**The relation under comment.** For electrons drifting in a gas of number density $N$ under a uniform, constant field of magnitude $E$,

$$\frac{D_L}{D_T}=\frac{d\ln W}{d\ln E}=1+\frac{d\ln\mu}{d\ln E}.$$

Here $W$ is the drift speed, $\mu=W/E$ the mobility, and $D_L$, $D_T$ are the diffusion coefficients along and across the field. Derivatives are taken at fixed $N$ and gas temperature $T_g$. The electron charge is $-e$, and the $z$ axis points along the electric force $\mathbf F_0=-e\mathbf E=eE\,\hat{\mathbf z}$.

**1. On “momentum-transfer theory”: what is assumed.** The velocity distribution $f(\mathbf r,\mathbf v,t)$ obeys

$$\partial_t f+\mathbf v\cdot\nabla f+\frac{\mathbf F_0}{m}\cdot\frac{\partial f}{\partial\mathbf v}=C[f].$$

Let $m$ be the electron mass, $n$ the electron density, $\mathbf u$ the mean velocity and $\varepsilon$ the mean energy $\langle mv^2/2\rangle$. The premises are:

- Collisions conserve electron number: $\int C\,d^3v=0$.
- The gas is at rest, and the collisional losses depend on the distribution through $n$, $\mathbf u$ and $\varepsilon$: $\int m\mathbf v\,C\,d^3v=-nm\nu(\varepsilon)\mathbf u$ and $\int \tfrac12mv^2C\,d^3v=-n\Lambda(\varepsilon)$, with $\nu>0$.
- The temperature is isotropic: with $\mathbf c=\mathbf v-\mathbf u$, $m\langle c_ic_j\rangle=kT\delta_{ij}$. Hence $\varepsilon=\tfrac12mu^2+\tfrac32kT$.
- The divergence of the heat flux $\mathbf h=\tfrac12nm\langle c^2\mathbf c\rangle$ is dropped.
- The swarm is hydrodynamic: $\mathbf u$, $\varepsilon$ and $T$ depend on position and time through the gradients of $n$, and terms up to first order in $\mathbf g=\nabla\ln n$ are kept.

**2. On “taking moments”: where the pressure enters twice.** Multiply the kinetic equation by $1$, $m\mathbf v$ and $\tfrac12mv^2$, integrate over velocity, and integrate the force term by parts. The first moment equation is

$$\partial_t n+\nabla\cdot(n\mathbf u)=0.$$

The momentum flux is $nm\mathbf u\mathbf u+nkT\,\mathbf 1$. For the energy flux, insert $\mathbf v=\mathbf u+\mathbf c$ and use $\langle\mathbf c\rangle=0$:

$$\tfrac12nm\langle v^2\mathbf v\rangle=n\varepsilon\mathbf u+nm\langle\mathbf c(\mathbf c\cdot\mathbf u)\rangle+\mathbf h=n\varepsilon\mathbf u+nkT\mathbf u+\mathbf h.$$

The term $nkT\mathbf u$ carries the work done by pressure. Subtracting $m\mathbf u$ times, respectively $\varepsilon$ times, the continuity equation leaves

$$nm(\partial_t+\mathbf u\cdot\nabla)\mathbf u+\nabla(nkT)=n\mathbf F_0-nm\nu\mathbf u,$$

$$n(\partial_t+\mathbf u\cdot\nabla)\varepsilon+\nabla\cdot(nkT\mathbf u)+\nabla\cdot\mathbf h=n\mathbf F_0\cdot\mathbf u-n\Lambda.$$

**3. On “to first order in the gradient”: which terms go.** In a uniform swarm $\mathbf u$, $\varepsilon$ and $T$ are constants. Their corrections are linear in $\mathbf g$, so their space derivatives are of second order. The same holds for their time derivatives, because continuity gives

$$\partial_t\mathbf g=-\nabla(\mathbf u\cdot\mathbf g+\nabla\cdot\mathbf u),$$

which starts at second order. After division by $n$, the pressure terms reduce to $kT_0\mathbf g$ and $kT_0\,\mathbf g\cdot\mathbf u$, where $T_0$ is the electron temperature of the uniform swarm.

The heat flux does not drop out by this counting. A uniform swarm may carry a heat flux $\mathbf h_0/n$ per electron, and then $\nabla\cdot\mathbf h/n$ contains the first-order term $(\mathbf h_0/n)\cdot\mathbf g$. Its omission is therefore a separate premise. What remains is

$$\mathbf F_0-kT_0\mathbf g=m\nu(\varepsilon)\mathbf u,\qquad(\mathbf F_0-kT_0\mathbf g)\cdot\mathbf u=\Lambda(\varepsilon).$$

**4. On “the energy also responds”: one effective force.** Both balances contain the field and the gradient in the same combination,

$$\mathbf F=\mathbf F_0-kT_0\mathbf g.$$

The first balance makes $\mathbf u$ parallel to $\mathbf F$. With $F=|\mathbf F|$ and $u=|\mathbf u|$, the magnitudes obey

$$F=m\nu(\varepsilon)u,\qquad Fu=\Lambda(\varepsilon).$$

These are the equations of a uniform swarm under a force $F$. Assume that near $F=eE$ they have a differentiable solution $u=\mathcal W(F)$ on the branch occupied by the swarm. Then $W=\mathcal W(eE)$, and with a gradient present

$$\mathbf u=\mathcal W(F)\,\frac{\mathbf F}{F}.$$

**5. On “hence the two coefficients”: length and direction.** Split $\mathbf g$ into $g_z\hat{\mathbf z}$ and a transverse part $\mathbf g_\perp$. To first order,

$$F=eE-kT_0g_z,\qquad \frac{\mathbf F}{F}=\hat{\mathbf z}-\frac{kT_0}{eE}\mathbf g_\perp.$$

A longitudinal gradient changes the length of the force; a transverse gradient turns it. Therefore

$$\mathbf u=\left[W-kT_0\,\mathcal W'(eE)\,g_z\right]\hat{\mathbf z}-\frac{kT_0W}{eE}\,\mathbf g_\perp.$$

The diffusion coefficients are defined by $n\mathbf u=nW\hat{\mathbf z}-D_L\partial_zn\,\hat{\mathbf z}-D_T\nabla_\perp n$. Comparison, with $\mathcal W'(eE)=e^{-1}dW/dE$, gives

$$D_L=\frac{kT_0}{e}\frac{dW}{dE},\qquad D_T=\frac{kT_0}{e}\frac WE=\frac{kT_0\mu}{e}.$$

Their quotient is $d\ln W/d\ln E$. Since $\ln W=\ln\mu+\ln E$, this equals $1+d\ln\mu/d\ln E$, which proves the relation.

Because number is conserved, inserting the flux into continuity gives

$$\partial_tn+W\partial_zn=D_L\partial_z^2n+D_T\nabla_\perp^2n,$$

so the coefficients of the flux are also those of the diffusion equation.

**6. On “a cold gas gives one half”: the missing energy balance.** The value requires a loss law. Let collisions be elastic, let $M$ be the atomic mass, and work to leading order in $m/M$. The model loss rate is

$$\Lambda=\frac{2m}{M}\,\nu(\varepsilon)\,(\varepsilon-\varepsilon_g),\qquad\varepsilon_g=\tfrac32kT_g.$$

In the uniform swarm the power gained is $eEW=m\nu W^2$. Equating it to $\Lambda$ cancels $\nu$:

$$\varepsilon=\varepsilon_g+\tfrac12MW^2.$$

Put $p=d\ln\nu/d\ln\varepsilon$. Differentiating the energy relation gives $d\ln\varepsilon=2(1-\varepsilon_g/\varepsilon)\,d\ln W$. The momentum balance $eE=m\nu W$ gives $d\ln E=d\ln W+p\,d\ln\varepsilon$. Where the denominator below is positive,

$$\frac{D_L}{D_T}=\frac{1}{1+2p\,(1-\varepsilon_g/\varepsilon)}.$$

For a constant momentum-transfer cross section $\sigma$, take $\nu=N\sigma\sqrt{2\varepsilon/m}$, so $p=1/2$ and

$$\frac{D_L}{D_T}=\frac{1}{2-\varepsilon_g/\varepsilon}.$$

A cold gas has $\varepsilon_g=0$ and hence $D_L/D_T=1/2$. In the opposite limit $E\to0$ at fixed $T_g>0$, $W\to0$ and $\varepsilon\to\varepsilon_g$. The ratio becomes 1, $T_0\to T_g$, and both coefficients reduce to the Einstein value $kT_g\mu/e$.

**7. On “at a given reduced field”: closing the equations.** Insert $W=eE/(m\nu)$ into the energy relation:

$$\varepsilon(\varepsilon-\varepsilon_g)=\varepsilon_c^2,\qquad\varepsilon_c=\frac{e(E/N)}{2\sigma}\sqrt{\frac Mm}.$$

The positive root is

$$\varepsilon=\frac{\varepsilon_g}{2}+\sqrt{\frac{\varepsilon_g^2}{4}+\varepsilon_c^2}.$$

It fixes $W=\sqrt{2(\varepsilon-\varepsilon_g)/M}$ and $kT_0=\tfrac23(\varepsilon-\tfrac12mW^2)$. The density enters through $E/N$, so the products $ND_L$ and $ND_T$ follow without a value for $N$.

**8. Numerical illustration: model mercury vapour at 2 Td.** One townsend is $10^{-21}\ \mathrm{V\,m^2}$. The vapour has atoms of mass 200.59 amu at 500 K. Scattering is taken as elastic, with an assumed constant cross section of 5 × 10⁻¹⁹ m². The formulas of comments 5 to 7 give:

| Quantity | Value |
|---|---|
| $\varepsilon_g$ | 0.0646 eV |
| $\varepsilon$ | 1.24 eV |
| $kT_0$ | 0.828 eV |
| $W$ | 1060 m/s |
| $ND_T$ | 4.41 × 10²³ m⁻¹ s⁻¹ |
| $ND_L$ | 2.26 × 10²³ m⁻¹ s⁻¹ |
| $D_L/D_T$ | 0.5134 |

The ratio lies above the cold-gas value $1/2$ because $\varepsilon_g/\varepsilon$ is positive. These values belong to the model with the assumed cross section.

The plot below shows $D_L/D_T$ against the reduced field for this model, with the gas temperature held at 500 K and the cross section at 5 × 10⁻¹⁹ m². The ratio falls from near 1 at weak fields towards the cold-gas value 1/2, and at the field of the table most of this fall is complete.

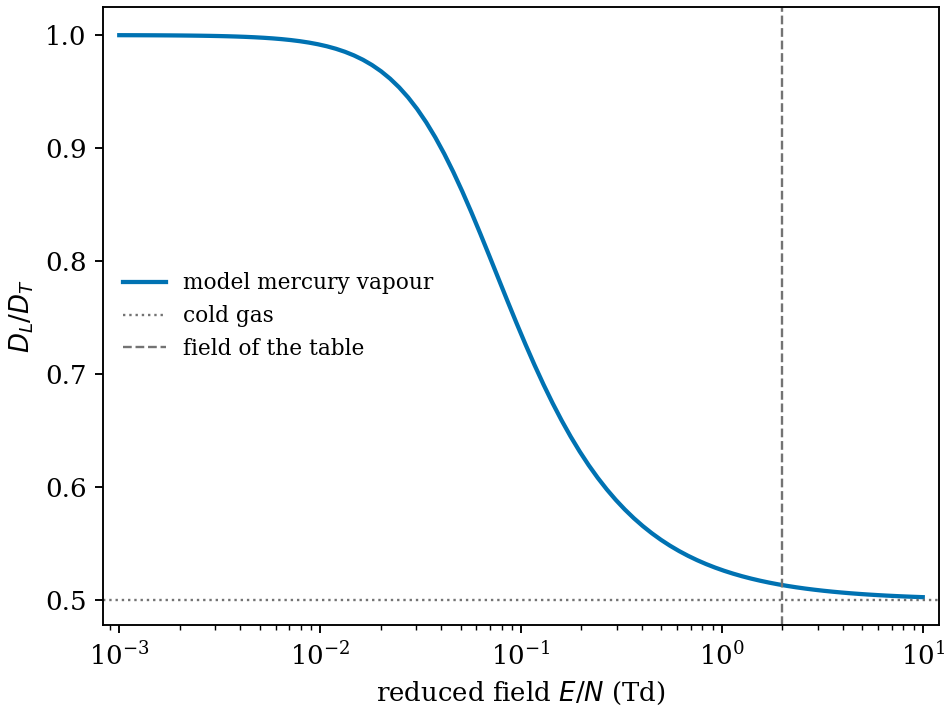

